In some crystals, every tiny building block has its positive charge shifted slightly against its negative charge. Where the shifts all point the same way, the region is called a domain, and the strength of the shift is its polarisation. Let two domains point head-on at each other, and positive charge piles up at the wall between them. Electrons can gather there and cancel it. Full cancellation takes about one electron for every two building blocks along the wall.

In a pure crystal, those electrons must be pulled out of chemical bonds, at a cost of 3.2 electronvolts each. The holes they leave behind collect at the next wall, where the domains point away from each other. The transfer pays off until the voltage between neighbouring walls has dropped to 3.2 volts. So a field always remains, and it pushes against the polarisation. Its strength is 3.2 volts divided by the wall spacing $L$: the closer the walls, the stronger the push.

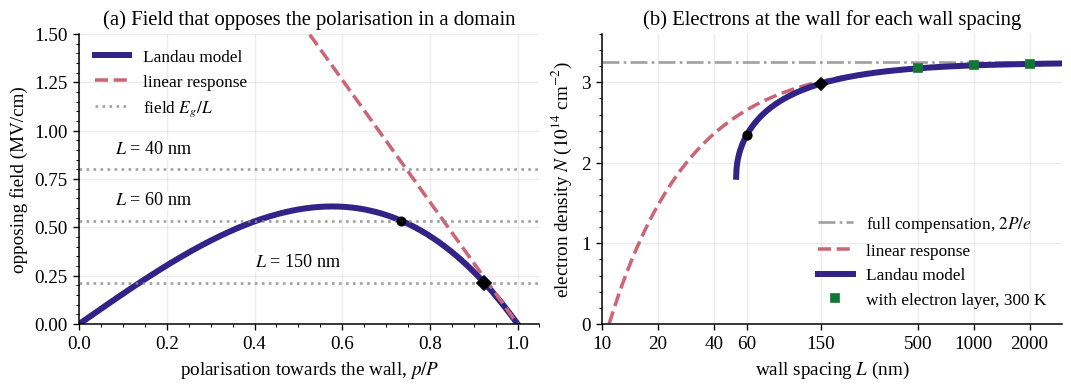

How much push can a domain take? Start at the lower right corner of panel (a), where the polarisation $p$ has its full natural value $P$. The dashed line treats the crystal as a spring: twice the field, twice the loss of polarisation. The blue curve comes from the simplest model of a material that can be polarised either way. It starts out along the same line, then bends over into a hump. Beyond the top, a weaker polarisation can withstand only a weaker field. This spring gives way.

Now add the dotted lines, one for each wall spacing. Where a line meets the blue curve, push and resistance balance. The line for 150 nm does so twice, but only the right-hand crossing, marked in black, is stable. At the left-hand one, a slight loss of polarisation leaves the domain less able to resist, and the loss feeds itself. Move up to 60 nm and the two crossings draw together. At 40 nm there are none: no polarisation can hold out against that field.

The closest possible spacing therefore belongs to the line that just touches the top of the hump. Read off the height of the top and divide 3.2 volts by it. Then look in panel (b) for the place where the blue curve stops.

Panel (b) counts the electrons at the wall. They are there to cancel the charge that the polarisation brings, so their number should shrink in step with it. Test this with the black circle, which marks the same state in both panels. In (a) it sits at about 0.74 of the full polarisation. Full cancellation, the dash-dotted line in (b), is about $3.25\times10^{14}$ electrons per square centimetre, and

$$0.74\times3.25\approx2.4 .$$

The circle in (b) lies just below that. The small difference is charge left uncancelled, and it is this charge that keeps the field going.

The same rule explains the odd end of the blue curve. The top of the hump lies a little short of 0.6 on the horizontal axis, so more than half of the full electron number is still at the wall when the balance is lost. The electrons don't dwindle to nothing as the walls approach, as they do along the dashed curve. And because the hump is flat on top, a tiny increase in field there costs a lot of polarisation. Flat in (a) becomes steep in (b): the blue curve plunges just before it ends.

The green squares come from a fuller calculation that gives the electrons a layer of real thickness at room temperature. They support the blue curve for widely spaced walls, but say nothing about its steep end.

The numbers are roughly those of barium titanate, and the hump is the part to trust least. More detailed descriptions of that material make it three to five times lower, which moves the closest spacing out by the same factor. A real stack would also need something to pin its walls, which can shift in far weaker fields, and a helper such as light to free the electrons. What carries over is how the limit arises: a resistance with a maximum, met by a push that grows as the walls draw closer.